Barrier height and well position of a puckered ring from its tunnelling propagators

PROBLEM

The ring puckering of cyclopentene is modelled by one coordinate x with a constant reduced mass m. The planar ring lies at x = 0, the two mirror-image puckered forms lie at x = ±a, and the Hamiltonian is

H = p²/(2m) + V(x),   V(x) = V₀ (x²/a² − 1)².   (1)

The barrier height V₀ and the well position a are unknown. Let ω be the angular frequency of small oscillations in either well, and let Δ = E₁ − E₀ be the full distance between the two lowest levels. An energy E quoted in cm⁻¹ means E/(hc). For an imaginary time τ, define the propagator and the propagator ratio

G(x′, x; τ) = ⟨x′| exp(−Hτ/ħ) |x⟩,   R(τ) = G(−a, a; τ)/G(a, a; τ).

The following data are made for the exercise. They have the form that a path-integral calculation and a normal-mode analysis would give, and everything inferred from them belongs to the model and not to the real molecule.

i | τᵢ in ps | Rᵢ
1 | 2 | 0.17
2 | 6 | 0.44
3 | 12 | 0.75
4 | 20 | 0.92

Each ratio has the error σ(R) = 0.01, and the times carry no error. The harmonic wavenumber is ν = ω/(2πc) = (160 ± 3) cm⁻¹. The reduced mass is m = (120 ± 2) amu.

A kink is a path of least Euclidean action that leads from one well to the other. Its action is S₀, and s = S₀/ħ. Use these premises:

1. s ≫ 1, and the action is expanded to second order about the kinks.
2. ωτ ≫ 1, so that the time interval is long compared with a kink.
3. The kinks are well separated, and their interactions are omitted.
4. The quoted errors are independent standard deviations and are propagated to first order. For a positive quantity q, σ(q) is the standard deviation and ε(q) = σ(q)/q is the relative error.

Tasks:

(a) Find the kink and its action.
(b) Find the weight K of one kink per unit imaginary time.
(c) Sum over all numbers of kinks, and obtain Δ and R(τ).
(d) Determine K and Δ from the data, with their errors. Find the time at which a single ratio fixes K best.
(e) Infer s, V₀ and a.
(f) Derive the errors of s, V₀ and a, and the correlation of V₀ with a.
(g) Predict, with its error, the splitting of a heavier isotopic form that has the same potential and a reduced mass larger by the assumed factor r = 1.1, taken as free of error.
(h) Diagonalise (1) and find how far the kink approximation shifts the inferred parameters.

SOLUTION

(a) The kink and its action

The curvature at either minimum is V″(±a) = 8V₀/a², so

ω² = 8V₀/(ma²).   (2)

The propagator is the sum of exp(−S/ħ) over all paths with the given end points, where S = ∫ [mẋ²/2 + V(x)] dt and the dot denotes the derivative with respect to the imaginary time t. A stationary path obeys mẍ = V′(x), so mẋ²/2 − V is constant along it. A path that leaves −a and reaches +a with vanishing velocity has the constant zero, so that mẋ²/2 = V(x). With (2) this gives

ẋ = (ωa/2)(1 − x²/a²).

Separation of the variables yields the kink

x(t) = a tanh[ω(t − t₀)/2].   (3)

Its centre t₀ is arbitrary and its width is 2/ω. The reversed path, from +a to −a, has the same action and is counted as a kink too.

The kinetic and potential terms are equal along (3), so S₀ = ∫ mẋ² dt = ∫ mẋ dx, with x running from −a to a. The integral of 1 − x²/a² over this range is 4a/3. Hence

S₀ = (2/3) mωa² = 16V₀/(3ω),   (4)

where the last form uses mωa² = 8V₀/ω, which follows from (2).

(b) The weight of one kink

Put t₀ = 0 and add to the kink a deviation η(t) that vanishes at the ends of the interval. To second order the action is S₀ + (m/2) ∫ η M η dt, with

M = −d²/dt² + V″(x(t))/m = −d²/dt² + ω² [1 − (3/2) sech²(ωt/2)].   (5)

For the path that rests in one well, the corresponding operator is M₀ = −d²/dt² + ω².

Expand η in the normalised eigenfunctions of M, with coefficients cⱼ and eigenvalues λⱼ. Give each coefficient the measure √(m/(2πħ)) dcⱼ; a common normalisation factor cancels in the ratio to the resting path. Each positive eigenvalue then contributes a Gaussian integral equal to 1/√λⱼ.

Differentiating mẍ = V′(x) with respect to t shows that Mẋ = 0. The function ẋ has no node, so zero is the lowest eigenvalue and all the others are positive. Since ∫ ẋ² dt = S₀/m, the normalised zero mode is √(m/S₀) ẋ. A shift of the centre by dt₀ changes the path by −ẋ dt₀, which corresponds to |dc₀| = √(S₀/m) dt₀. The measure of this mode therefore becomes √(S₀/(2πħ)) dt₀.

Relative to the resting path, a kink with its centre in dt₀ thus has the weight K dt₀, where

K = √(s/(2π)) · √(det M₀/det′M) · exp(−s).   (6)

The prime means that the zero eigenvalue is left out.

To find the determinants, add a constant λ > 0 to both operators and set u = ωt/2 and κ = √(4 + 4λ/ω²). The equation (M + λ)ψ = 0 becomes

−d²ψ/du² + (κ² − 6 sech²u) ψ = 0.

Substitution confirms the solution

ψ = exp(κu) (3 tanh²u − 3κ tanh u + κ² − 1).

The bracket tends to (κ + 1)(κ + 2) for u → −∞ and to (κ − 1)(κ − 2) for u → +∞. The growing solution for M₀ + λ is exp(κu) throughout.

The Gelfand–Yaglom theorem applies to two such operators with vanishing boundary values on the same interval. It equates the ratio of their determinants to the ratio, at the right end, of the solutions that start at the left end with value zero and slope one. On a long interval the growing exponential dominates both solutions, and the ratio is the factor by which its coefficient changes across the kink:

det(M + λ)/det(M₀ + λ) = (κ − 1)(κ − 2)/[(κ + 1)(κ + 2)].   (7)

For λ → 0 we have κ − 2 → λ/ω², and the right side tends to λ/(12ω²). On the left, the zero mode supplies the factor λ. Dividing by λ gives det′M/det M₀ = 1/(12ω²), and (6) becomes

K = ω √(6s/π) exp(−s).   (8)

(c) The dilute kink gas

For ωτ ≫ 1 the resting path and its fluctuations give the harmonic-oscillator propagator at the minimum,

G₀ = √(mω/(πħ)) exp(−ωτ/2).

By premise 3, a path with n kinks has the action nS₀, and each kink multiplies G₀ by its own factor K dt. The centres are ordered, 0 < t₁ < … < tₙ < τ, and this region has the volume τⁿ/n!. The directions of successive kinks must alternate, so no further counting factor arises. The paths with n kinks therefore contribute G₀ (Kτ)ⁿ/n!.

A path that returns to its starting well has even n, and a path that ends in the other well has odd n. The even and odd parts of the exponential series give

G(a, a; τ) = G₀ cosh(Kτ),   G(−a, a; τ) = G₀ sinh(Kτ).   (9)

In the expansion of G in eigenstates of H, the sum of these two propagators contains the even states and their difference contains the odd states. By (9), the sum is proportional to exp[−(ω/2 − K)τ] and the difference to exp[−(ω/2 + K)τ]. Comparison with exp(−Eτ/ħ) gives E₀ = ħω/2 − ħK for the even state and E₁ = ħω/2 + ħK for the odd state. The splitting is

Δ = 2ħK = 2ħω √(6S₀/(πħ)) exp(−S₀/ħ).   (10)

The factor G₀ cancels in the ratio of the propagators:

R(τ) = tanh(Kτ).   (11)

Taken over all n, the weights (Kτ)ⁿ/n! are those of a Poisson distribution with mean Kτ. The mean distance between kinks is thus 1/K. Comparison with the width 2/ω turns premise 3 into the condition K ≪ ω.

(d) The kink weight from the data

By (11), each row of the data gives an estimate of K. The derivative of artanh R is 1/(1 − R²), so the estimate and its error are

Kᵢ = (artanh Rᵢ)/τᵢ,   σᵢ = σ(R)/[τᵢ (1 − Rᵢ²)].   (12)

i | Kᵢ in ps⁻¹ | σᵢ in ps⁻¹
1 | 0.0858 | 0.0051
2 | 0.0787 | 0.0021
3 | 0.0811 | 0.0019
4 | 0.0795 | 0.0033

Minimising χ² = Σ (Kᵢ − K)²/σᵢ² gives the weighted mean, with weights wᵢ = 1/σᵢ². Its variance is Σ wᵢ²σᵢ²/(Σ wᵢ)², so that

K = Σ wᵢKᵢ/Σ wᵢ,   σ(K) = 1/√(Σ wᵢ).   (13)

The results are

K = (0.0803 ± 0.0012) ps⁻¹,
Δ = 2ħK = (0.852 ± 0.013) cm⁻¹.

The minimum is χ² = 1.98. Four data and one fitted parameter leave 3 degrees of freedom, for which the expected value of χ² is 3. The value found is smaller, so the four ratios are consistent with (11) and a single K.

To find the best time, put y = Kτ. Since 1 − tanh²y = 1/cosh²y, the relative error of a single estimate is

σᵢ/K = σ(R) cosh²y/y.

It diverges for y → 0, where the ratio vanishes, and for y → ∞, where the ratio saturates. Its logarithmic derivative, 2 tanh y − 1/y, increases monotonically and vanishes where 2y tanh y = 1. The minimum lies at y = 0.772, which corresponds to τ = 9.6 ps. Of the four rows, the third has the smallest error.

The fit of (11) to the data is shown in the figure, where the four ratios are plotted with the curve R = tanh(Kτ) for K = 0.0803 ps⁻¹. The curve rises as Kτ while paths with a single kink dominate, and it saturates at 1 when even and odd numbers of kinks become equally likely. The marked time τ = 9.6 ps, at which a single ratio fixes K best, lies between these two regimes.

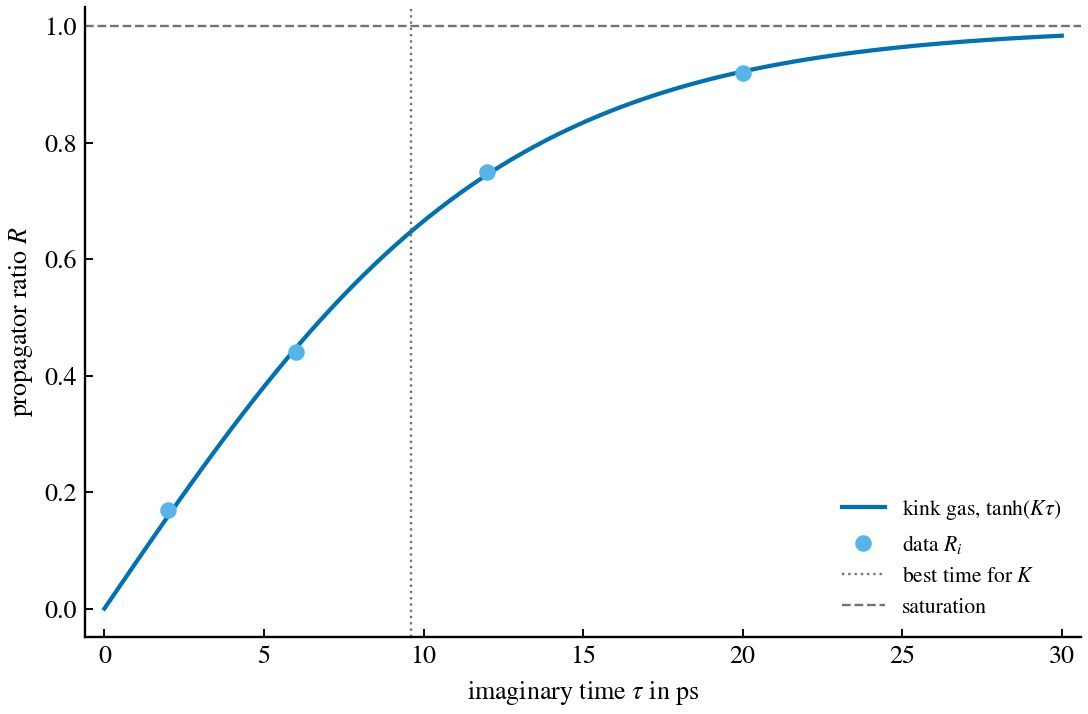

(e) The parameters of the potential

The harmonic wavenumber gives ω = 2πcν = 30.1 ps⁻¹. With K and ω known, s is the one unknown in (8). Taking logarithms,

s − ½ ln s = L,   L = ln(ω/K) + ½ ln(6/π) = 6.252.   (14)

The left side falls for s < 1/2, has the minimum (1 + ln 2)/2 at s = 1/2, and rises for s > 1/2. It grows without bound at both ends. Since L exceeds the minimum, there are two roots. The root below 1/2 violates premise 1 and is rejected.

The other root follows from the iteration s → L + ½ ln s, which near the root reduces the error by the factor 1/(2s) at each step. Starting from s = L, the first three iterates are 7.168, 7.237 and 7.241, and the limit is

s = 7.242.

Equation (4) now gives V₀, and (2) then gives a:

V₀ = 3ħωs/16,   a = √(8V₀/(mω²)) = √(3ħs/(2mω)).   (15)

Numerically, V₀ = 217.3 cm⁻¹, or 26.9 meV, and a = 13.81 pm.

The mass enters neither (14) nor the first of equations (15). The data K and ω therefore fix V₀ and the product ma², and the datum m serves to separate a from this product.

The quantities in premises 1 to 3 are s = 7.24, ωτ = 60.3 at the shortest time, and K/ω = 0.0027. The effect of the finite value of s is computed in (h).

(f) Propagation of the errors

The three independent inputs have the relative errors

ε(K) = 1.56 %,   ε(ω) = 1.88 %,   ε(m) = 1.67 %.

Let δ denote a small change. Varying (14) gives [1 − 1/(2s)] δs = δ ln ω − δ ln K, that is,

δ ln s = γ (δ ln ω − δ ln K),   γ = 1/(s − ½) = 0.148.   (16)

The logarithms of (15) give δ ln V₀ = δ ln ω + δ ln s and δ ln a = ½ (δ ln s − δ ln ω − δ ln m). The error of s contains the error of ω, so (16) has to be inserted before any squares are added:

δ ln V₀ = −γ δ ln K + (1 + γ) δ ln ω,
δ ln a = −(γ/2) δ ln K − [(1 − γ)/2] δ ln ω − ½ δ ln m.   (17)

A larger K at fixed ω and m thus means a lower barrier and closer wells. Since K depends exponentially on s, a relative error in K reaches V₀ reduced by the factor γ. A relative error in ω reaches V₀ enlarged by the factor 1 + γ.

Square (16) and (17) and average. The mixed terms of independent inputs vanish, which leaves

ε(s)² = γ² [ε(K)² + ε(ω)²],
ε(V₀)² = γ² ε(K)² + (1 + γ)² ε(ω)²,
ε(a)² = ¼ [γ² ε(K)² + (1 − γ)² ε(ω)² + ε(m)²].   (18)

The relative errors are 0.36 % for s, 2.17 % for V₀ and 1.16 % for a. The parameters inferred with the kink gas are therefore

s = 7.242 ± 0.026,
V₀ = (217.3 ± 4.7) cm⁻¹,
a = (13.81 ± 0.16) pm.

The term in ε(ω) makes up 98.9 % of the variance of V₀. Error-free propagator ratios would still leave ε(V₀) = 2.15 %, so a more precise barrier requires a more precise harmonic wavenumber.

The average of the product of the two lines of (17) is the covariance

cov(ln V₀, ln a) = ½ [γ² ε(K)² − (1 − γ²) ε(ω)²].   (19)

Division by ε(V₀) ε(a) gives the correlation coefficient -0.67. It is negative because an overestimate of ω raises V₀ and lowers a, and this term outweighs the term in ε(K).

(g) The heavier isotopic form

Primes now mark the form with mass m′ = rm. At fixed V₀ and a, equations (2) and (4) give ω′ = ω/√r and s′ = s√r. The prefactor in (10) is proportional to ω√s, so

Δ′ = Δ r^(−1/4) exp[−(√r − 1)s].   (20)

The ratio of the splittings is Δ′/Δ = 0.686.

Varying (20) gives δ ln Δ′ = δ ln K − (√r − 1) δs. With δs from (16),

δ ln Δ′ = (1 + b) δ ln K − b δ ln ω,   b = (√r − 1)sγ = 0.0524.   (21)

Hence ε(Δ′)² = (1 + b)² ε(K)² + b² ε(ω)². The relative error is 1.64 %, and the prediction is

Δ′ = (0.584 ± 0.010) cm⁻¹.

The same error can be obtained from V₀, a and m if their covariances are kept. By (2) and (4), ω′ is proportional to √(V₀/m)/a and s′ to a√(mV₀). Equation (10) then gives

δ ln Δ′ = (3/4 − s′/2) δ ln V₀ − (1/2 + s′) δ ln a − (1/4 + s′/2) δ ln m.   (22)

Inserting (17) cancels the mass term and restores (21). Adding the three terms of (22) in quadrature, as if they were independent, would give 13.3 %, which is too large by the factor 8.1. The errors of V₀, a and m are correlated in such a way that the measured combination K keeps its own error ε(K).

(h) Comparison with diagonalisation

Put z = x√(mω/ħ). By (15), the minima lie at z² = 3s/2 and the barrier is 3s/16 in units of ħω. Equation (1) becomes

H/(ħω) = −½ d²/dz² − z²/4 + z⁴/(12s) + 3s/16.   (23)

The splitting in units of ħω is therefore a function of s alone. The constant 3s/16 drops out of it and is left off below.

Take as basis the eigenfunctions of −½ d²/dz² + z²/2, labelled k = 0, 1, 2, …. The operator (23) is this oscillator plus −3z²/4 + z⁴/(12s). Writing z as the sum of the raising and lowering operators divided by √2 gives a symmetric matrix A, whose nonzero elements on and above the diagonal are

A(k, k) = (k + ½)/4 + (2k² + 2k + 1)/(16s),
A(k, k+2) = √[(k + 1)(k + 2)] · [−3/8 + (2k + 3)/(24s)],
A(k, k+4) = √[(k + 1)(k + 2)(k + 3)(k + 4)]/(48s).

Let D(s) be ħω times the difference between the two lowest eigenvalues of A, computed with 50 basis functions. At the inferred s, the results with 40 and 50 functions agree to better than one part in 10⁴. Let f(s) be the ratio of D(s) to the kink-gas splitting (10) at the same s and ω.

At s = 10 and s = 16 the ratios are f = 0.8936 and f = 0.9356. The straight line through these two points, taken as a function of 1/s, reaches 1.006 at 1/s = 0. This confirms the prefactor of (10) to within 1 %.

At the value of s inferred in (e), the diagonalisation gives D = 0.721 cm⁻¹, so f = 0.847. The kink gas overestimates the splitting of this potential, and a smaller s is needed for the Hamiltonian (1) to reproduce the data.

Keep ω, m and the fitted Δ of part (d) as the data, and solve D(s*) = Δ. According to (10), ln Δ has the slope −1/(γs) with respect to s at fixed ω. Using this slope, with γs held at its value from (e) and (f), gives the iteration

s* → s* + γs ln[D(s*)/Δ].

Starting from s* = s, three steps reproduce Δ to better than one part in 10⁴. Equations (15) follow from the definitions of ω and S₀ and hold for s* as well. They give

s* = 7.057,   V₀* = 211.7 cm⁻¹,   a* = 13.63 pm.

The kink-gas values exceed these by 0.185 in s, by 5.6 cm⁻¹ in V₀ and by 0.18 pm in a. In units of the standard deviations from (18), the three shifts are 7.1, 1.2 and 1.1. For these data, the shift caused by the kink approximation is thus larger than the propagated data error for each of the three parameters. The logarithmic dependence in (14) reduces this shift as it reduces an error in K: a splitting from diagonalisation that lies 15.3 % below the kink-gas value lowers the inferred barrier by 2.6 %.